## Minimum liquid charge of a vertical thermosyphon: how does it scale?

I have a closed vertical steel–water thermosyphon of 25 mm bore carrying 1000 W from a power converter. What is the least liquid charge that wets the whole evaporator, and where does its scaling law change?

## Answer

**Premises.** The condenser is on top, the evaporator at the bottom, and an adiabatic section lies between them (lengths $L_c,L_e,L_a$; total $L$). Fluxes are uniform, the film is smooth, laminar, saturated and free of inertia, and vapour shear is zero. A pool would add volume, so the least charge has none: the film flow falls to zero exactly at the bottom.

### Dimensional analysis

The flow depends on $\rho g/\mu$ and the volume rate $Q/(\rho h_{fg})$, with liquid density $\rho$ and viscosity $\mu$. They form one length,
$$\ell=\left(\frac{\mu Q}{\rho^2 g h_{fg}}\right)^{1/4},$$
so $V/D^3$ depends on $\ell/D$ and the ratios $L_i/D$.

For a thin film, the velocity $(\rho g/\mu)(\delta y-y^2/2)$ gives a mass flow $\pi D\rho^2g\delta^3/(3\mu)$. At full flow $Q/h_{fg}$,
$$\delta_0=\left(\frac{3\mu Q}{\pi D\rho^2 g h_{fg}}\right)^{1/3}.$$
In the condenser and evaporator the flow is linear in position, so $\delta$ follows a cube root with mean $3\delta_0/4$:
$$V=\pi D\,\delta_0\,\Lambda,\qquad \Lambda=L_a+\tfrac34(L_e+L_c).$$
Thus $V\propto(\mu Q/gh_{fg})^{1/3}\rho^{-2/3}D^{2/3}$.

### Section lengths

- Short $L_a$: $V=\tfrac34\pi D\delta_0(L_e+L_c)\left[1+\frac{4L_a}{3(L_e+L_c)}\right]$.
- Long $L_a$: $V=\pi D\delta_0L_a\left[1+\frac{3(L_e+L_c)}{4L_a}\right]$.

The crossover is $L_a=\tfrac34(L_e+L_c)$.

### Thick films: large $Q,\mu$; small $D,\rho,g,h_{fg}$

Let $s$ be the fraction of the cross-section filled by liquid. Solving the annular flow with no slip at the wall and zero shear at the interface gives
$$\frac{Q}{Q_f}=3s^2-2s-2(1-s)^2\ln(1-s),\qquad Q_f=\frac{\pi\rho^2gh_{fg}D^4}{128\mu}.$$
With $\varepsilon=\delta_0/D$, expansion gives $s=4\varepsilon(1-\varepsilon/3+\dots)$. Averaging over the sections,
$$V=\pi D\delta_0\left\{\Lambda-\frac{\varepsilon}{3}\left[L_a+\tfrac35(L_e+L_c)\right]+\dots\right\}.$$
At the other end, $s\simeq1-\tfrac14(1-Q/Q_f)$ in the adiabatic section. The film closes at $Q=Q_f$, or $\varepsilon=(3/128)^{1/3}$.

### Thin films: vapour mass

Vapour of uniform density $\rho_v$ reduces the film's driving weight to $(\rho-\rho_v)g$ and fills the core. For a thin film the total charge is
$$m=\rho V\left(1-\frac{\rho_v}{\rho}\right)^{2/3}+\rho_v\frac{\pi D^2L}{4}
=\rho V+\rho_v\left(\frac{\pi D^2L}{4}-\frac{2V}{3}\right)+\dots$$
The leading terms are equal at $\varepsilon_v=\rho_vL/(4\rho\Lambda)$. Their ratio, vapour to film, is
$$\frac{\varepsilon_v}{\varepsilon}\propto\rho_v\,\rho^{-1/3}\left(\frac{gh_{fg}}{\mu Q}\right)^{1/3}D^{4/3},$$
so vapour dominates at small $Q$ or large $D$.

### Numbers

I use a model fluid with assumed $\rho=$ 950 kg/m³, $\rho_v=$ 0.6 kg/m³, $\mu=$ 3 × 10⁻⁴ Pa s and $h_{fg}=$ 2.2 × 10⁶ J/kg. The assumed lengths are $L_e=$ 0.3 m, $L_a=$ 0.2 m and $L_c=$ 0.3 m; $g=$ 9.81 m/s². The results belong to this model.

| Quantity | Value |
|---|---|
| $\delta_0$ | 83.8 µm |
| $V$ | 4.28 cm³ |
| Film mass $\rho V$ | 4.06 g |
| Curvature reduction of $V$ | 0.096 % |
| Vapour-to-film ratio $\varepsilon_v/\varepsilon$ | 5.8 % |
| Crossover $L_a$ | 0.450 m |
| Film closes, at this $Q$ | $D=$ 0.890 mm |
| Vapour equals film, at this $Q$ | $D=$ 212 mm |
| Vapour equals film, at this $D$ | $Q=$ 0.195 W |

The 25 mm bore lies between the two crossover bores, and the minimum liquid charge is 4.28 cm³.

The plot below shows the thin-film charge and its two leading parts against the bore, with $Q=$ 1000 W and the fluid and section lengths held at the values above. The total follows the film's $D^{2/3}$ law at the given bore and bends towards the vapour's $D^2$ law around the crossing at 212 mm. Near the closure line the film is no longer thin, and to the left of that line the curves are only an extrapolation.

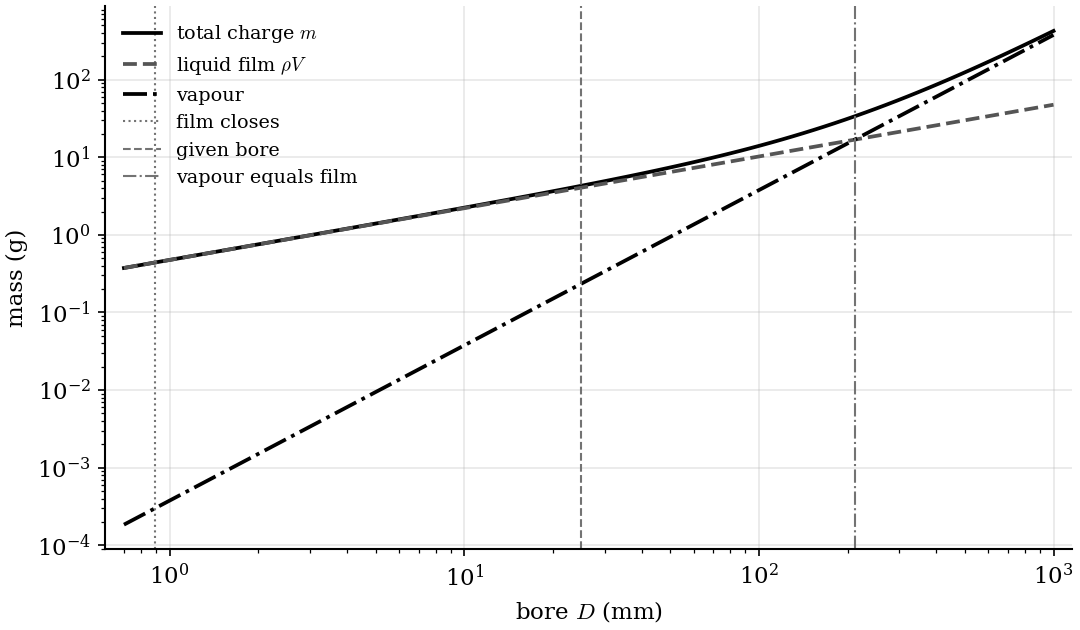

